Dear colleague,

In the depletion model, the potential drop across an abrupt p-n junction divides between its two sides in inverse proportion to their dopings. The six problems below derive this rule, the one-sided width formula with its error, and the change that mobile carriers make. The last problem treats an n$^+$-p source-body junction in silicon.

The conventions are these. The junction is planar, with the metallurgical plane at $x=0$. The p side, with acceptor density $N_A$, fills $x<0$; the n side, with donor density $N_D$, fills $x>0$. Both dopings are uniform and fully ionised, and both sides have the same permittivity $\varepsilon$. The elementary charge is $q>0$, the electrostatic potential is $\psi$, and the field is $E=-d\psi/dx$. The neutral regions sit at $\psi_n$ and $\psi_p$. The total drop is $\phi=\psi_n-\psi_p=V_{bi}-V>0$, where $V_{bi}$ is the built-in potential and $V$ is the applied voltage, positive in the forward direction. Equilibrium means $V=0$.

Problems 1 to 4 use the depletion model: the charge density is $+qN_D$ for $0<x<x_n$, $-qN_A$ for $-x_p<x<0$, and zero elsewhere. The field vanishes in the neutral regions, and the plane $x=0$ carries no sheet charge.

\subsection*{Problem 1: the field}

Find $E(x)$ and the relation between $x_n$ and $x_p$.

\textbf{Solution.} Gauss's law reads $dE/dx=\rho/\varepsilon$, with $\rho$ the charge density. Integrating inward from each edge, where $E=0$, gives
\begin{equation}
E(x)=
\begin{cases}
-\dfrac{qN_A}{\varepsilon}\,(x+x_p), & -x_p<x<0,\\
-\dfrac{qN_D}{\varepsilon}\,(x_n-x), & 0<x<x_n .
\end{cases}
\end{equation}
Without sheet charge and with equal permittivities, $E$ is continuous at $x=0$. Equating the two expressions there gives
\begin{equation}
N_A x_p=N_D x_n .
\end{equation}
The two depleted layers carry equal and opposite charge, so the lighter-doped layer is the wider one.

\subsection*{Problem 2: the potential and its partition}

Find $\psi(x)$ and the ratio of the drops $V_n=\psi_n-\psi(0)$ and $V_p=\psi(0)-\psi_p$.

\textbf{Solution.} On the n side, integrate $d\psi/dx=-E$ from $x$ to $x_n$:
\begin{equation}
\psi_n-\psi(x)=\frac{qN_D}{\varepsilon}\int_x^{x_n}(x_n-s)\,ds
=\frac{qN_D}{2\varepsilon}(x_n-x)^2,\qquad 0\le x\le x_n .
\end{equation}
On the p side, integrate from $-x_p$ to $x$:
\begin{equation}
\psi(x)-\psi_p=\frac{qN_A}{2\varepsilon}(x+x_p)^2,\qquad -x_p\le x\le 0 .
\end{equation}
The potential is therefore made of two parabolas, which join at $x=0$ with a common slope. Setting $x=0$ in each gives
\begin{equation}
V_n=\frac{qN_Dx_n^2}{2\varepsilon},\qquad
V_p=\frac{qN_Ax_p^2}{2\varepsilon}.
\end{equation}
Divide these and use $N_Dx_n=N_Ax_p$:
\begin{equation}
\frac{V_n}{V_p}=\frac{x_n}{x_p}=\frac{N_A}{N_D}.
\end{equation}
The lighter-doped side takes the larger drop.

\subsection*{Problem 3: the widths}

Express $x_n$ and $W=x_n+x_p$ through the total drop $\phi$.

\textbf{Solution.} The partition together with $V_n+V_p=\phi$ gives
\begin{equation}
V_n=\frac{N_A}{N_A+N_D}\,\phi,\qquad
V_p=\frac{N_D}{N_A+N_D}\,\phi .
\end{equation}
Insert $V_n$ into $x_n=\sqrt{2\varepsilon V_n/(qN_D)}$:
\begin{equation}
x_n=\sqrt{\frac{2\varepsilon\phi}{q}\,\frac{N_A}{N_D(N_A+N_D)}} .
\end{equation}
Since $x_p=x_nN_D/N_A$, the total width is $W=x_n(1+N_D/N_A)$, or
\begin{equation}
W=\sqrt{\frac{2\varepsilon\phi}{q}\,\frac{N_A+N_D}{N_AN_D}} .
\end{equation}

\subsection*{Problem 4: the one-sided limit}

In a p$^+$-n junction $N_A\gg N_D$. The one-sided formula assigns the whole drop to the n side:
\begin{equation}
W_1=\sqrt{\frac{2\varepsilon\phi}{qN_D}} .
\end{equation}
Relate $W_1$ to $x_n$ and $W$, and find its relative error against each.

\textbf{Solution.} Put $r=N_D/N_A$. Factoring $W_1$ out of the results of Problem 3 gives
\begin{equation}
x_n=\frac{W_1}{\sqrt{1+r}},\qquad W=W_1\sqrt{1+r}.
\end{equation}
Hence $x_n<W_1<W$, and $W_1=\sqrt{x_nW}$ is the geometric mean of the two lengths. For small $r$,
\begin{equation}
\frac{W_1-W}{W}=\frac{1}{\sqrt{1+r}}-1=-\frac r2+O(r^2),\qquad
\frac{W_1-x_n}{x_n}=\sqrt{1+r}-1=+\frac r2+O(r^2).
\end{equation}
To first order, the one-sided formula underestimates the total width by the fraction $N_D/(2N_A)$ and overestimates the lightly doped layer by the same fraction.

The relations among the dopings, widths and drops in Problems 1 to 3 keep their form when $N_A$ and $N_D$, $x_p$ and $x_n$, and $V_p$ and $V_n$ are exchanged. For an n$^+$-p junction, therefore, $N_A$ replaces $N_D$ in $W_1$, the small ratio is $r=N_A/N_D$, and $x_p=W_1/\sqrt{1+r}$.

\subsection*{Problem 5: the partition with mobile carriers}

The depletion model gives the heavily doped side a drop that vanishes with $r$ at fixed $\phi$. Test this at equilibrium by restoring the electron density $n$ and the hole density $p$. Let both carriers obey Boltzmann statistics, with band edges that follow $-q\psi$, and neglect minority carriers in the neutral regions.

\textbf{Solution.} Write $V_T=k_BT/q$. At equilibrium $n\propto e^{\psi/V_T}$ and $p\propto e^{-\psi/V_T}$, so
\begin{equation}
n\,\frac{d\psi}{dx}=V_T\frac{dn}{dx},\qquad
p\,\frac{d\psi}{dx}=-V_T\frac{dp}{dx}.
\end{equation}
On the n side, Poisson's equation is $\varepsilon\,d^2\psi/dx^2=-q(N_D+p-n)$. Multiply it by $d\psi/dx$ and integrate. The result is that
\begin{equation}
\frac{\varepsilon E^2}{2}+qN_D\psi-k_BT(n+p)
\end{equation}
is constant for $x>0$. On the p side the same steps, with $-N_A$ in place of $N_D$, show that
\begin{equation}
\frac{\varepsilon E^2}{2}-qN_A\psi-k_BT(n+p)
\end{equation}
is constant for $x<0$. Evaluate each constant at $x=0$ and in the neutral region, where $E=0$ and $n+p$ equals $N_D$ or $N_A$. With $E_0$ and $s_0$ the values of $E$ and $n+p$ at $x=0$,
\begin{align}
\frac{\varepsilon E_0^2}{2}&=qN_DV_n-k_BT(N_D-s_0),\\
\frac{\varepsilon E_0^2}{2}&=qN_AV_p-k_BT(N_A-s_0).
\end{align}
Subtraction removes both $E_0$ and $s_0$:
\begin{equation}
N_DV_n-N_AV_p=V_T(N_D-N_A).
\end{equation}
With $V_n+V_p=V_{bi}$ this becomes
\begin{equation}
V_n=\frac{N_AV_{bi}+V_T(N_D-N_A)}{N_A+N_D}.
\end{equation}
The first term is the depletion result and the second is thermal. As $N_A/N_D\to0$ at fixed $V_{bi}$, the drop on the n$^+$ side tends to $V_T$, not to zero.

Degenerate electrons raise this drop further. Let them form an ideal Fermi gas of pressure $P$ in a parabolic band, while the holes keep Boltzmann statistics. At constant temperature $dP=n\,d\mu$, where $\mu$ is the chemical potential measured from the band edge, and equilibrium requires $d\mu=q\,d\psi$. Hence $qn\,d\psi/dx=dP/dx$, and $P$ takes the place of $k_BTn$ throughout:
\begin{equation}
N_DV_n-N_AV_p=\frac{P(N_D)}{q}-V_TN_A .
\end{equation}
Let $\eta=\mu/(k_BT)$, $f=1/(1+e^{t-\eta})$ and $F_j(\eta)=\int_0^\infty t^jf\,dt/\Gamma(j+1)$. Then $P/(nk_BT)=F_{3/2}/F_{1/2}$. Integration by parts gives
\begin{equation}
F_{1/2}=\frac{1}{\Gamma(5/2)}\int_0^\infty t^{3/2}f(1-f)\,dt<F_{3/2},
\end{equation}
because $0<1-f<1$. So $P(N_D)>k_BTN_D$, and at the same $V_{bi}$ the Boltzmann value of $V_n$ is a lower bound.

\subsection*{Problem 6: the source-body junction}

Treat the source-body junction of a silicon MOSFET as a planar n$^+$-p junction at equilibrium, with $N_D=10^{20}\ \mathrm{cm^{-3}}$ in the source, $N_A=10^{18}\ \mathrm{cm^{-3}}$ in the body and $T=300$ K. The relative permittivity is 11.7 (compiled value, Ioffe Institute). The built-in potential is an assumed 1.0 V. Find the widths, the partition and the error of the one-sided formula, and then check the premise of full depletion.

\textbf{Solution.} The body is the lightly doped side, so
\begin{equation}
W_1=\sqrt{\frac{2\varepsilon V_{bi}}{qN_A}},\qquad r=\frac{N_A}{N_D}=0.01.
\end{equation}
The depletion model gives

\begin{center}
\begin{tabular}{ll}
one-sided width $W_1$ & 35.96 nm\\
depleted body $x_p=W_1/\sqrt{1+r}$ & 35.78 nm\\
depleted source $x_n=r\,x_p$ & 0.358 nm\\
total width $W=W_1\sqrt{1+r}$ & 36.14 nm\\
body drop $V_p=V_{bi}/(1+r)$ & 0.990 V\\
source drop $V_n=r\,V_p$ & 9.90 mV
\end{tabular}
\end{center}

The one-sided formula lies below $W$ by 0.496 \% and above $x_p$ by 0.499 \%. The first-order estimate $r/2$ is 0.500 \% for both. These percentages depend on the doping ratio alone; the assumed $V_{bi}$ cancels.

The parabola also locates the drop within the body. At $x=-x_p/2$ the potential stands $V_p/4=0.248$ V above the neutral body, so three quarters of $V_p$ falls in the half of the depleted body next to the source.

Now check the premise. The thermal voltage is $V_T=25.9$ mV, which exceeds the depletion value of $V_n$. Boltzmann electrons with that drop would keep the fraction $e^{-V_n/V_T}=0.68$ of their bulk density at the metallurgical plane, which contradicts full depletion of the source. The length $x_n$ is also shorter than $N_D^{-1/3}=2.15$ nm, the edge of a cube that holds one donor on average. It is a length of the smeared-charge model, not the position of a plane of donors.

Problem 5 replaces the partition. With Boltzmann carriers and the same $V_{bi}$,
\begin{equation}
V_n=35.2\ \mathrm{mV},\qquad V_p=0.965\ \mathrm{V}.
\end{equation}
For a degenerate source, under the premises of Problem 5, this $V_n$ is a lower bound and this $V_p$ an upper bound. The thermal term adds 25.3 mV to the source drop, more than the whole depletion value of $V_n$. At this doping ratio, the finite-doping correction to the one-sided partition is therefore smaller than the thermal correction that the depletion model omits.

With increasing source doping, the depletion value of $V_n$ keeps falling, while the value with Boltzmann carriers levels off towards $V_T$. Both are plotted against $N_D$ at fixed $N_A=10^{18}\ \mathrm{cm^{-3}}$, $V_{bi}=1.0$ V and $T=300$ K. The curves meet at equal dopings, where the thermal term vanishes.

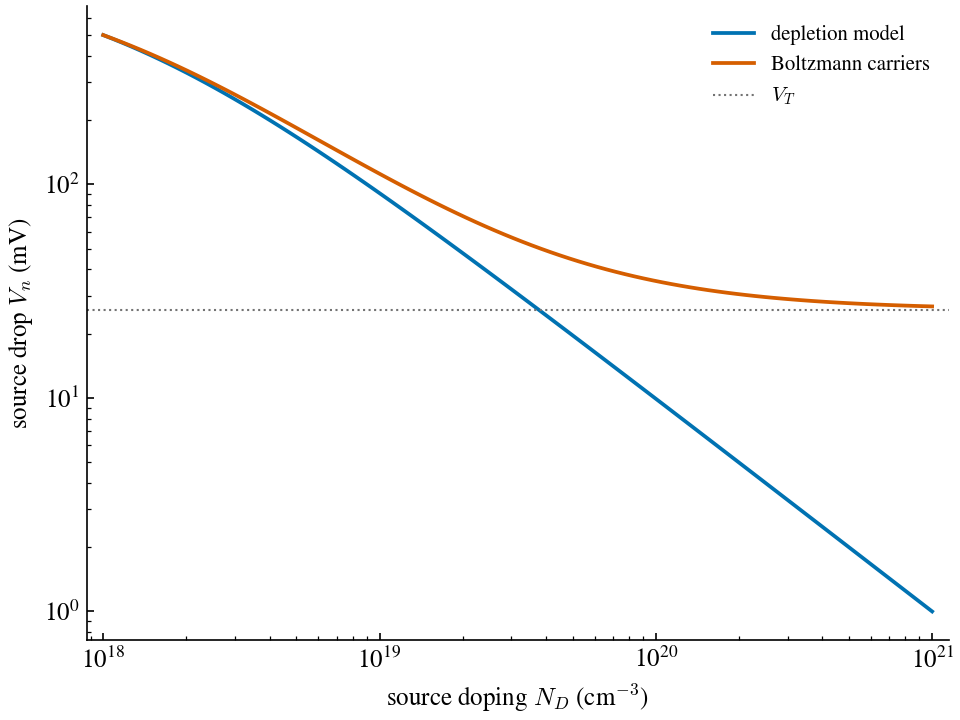

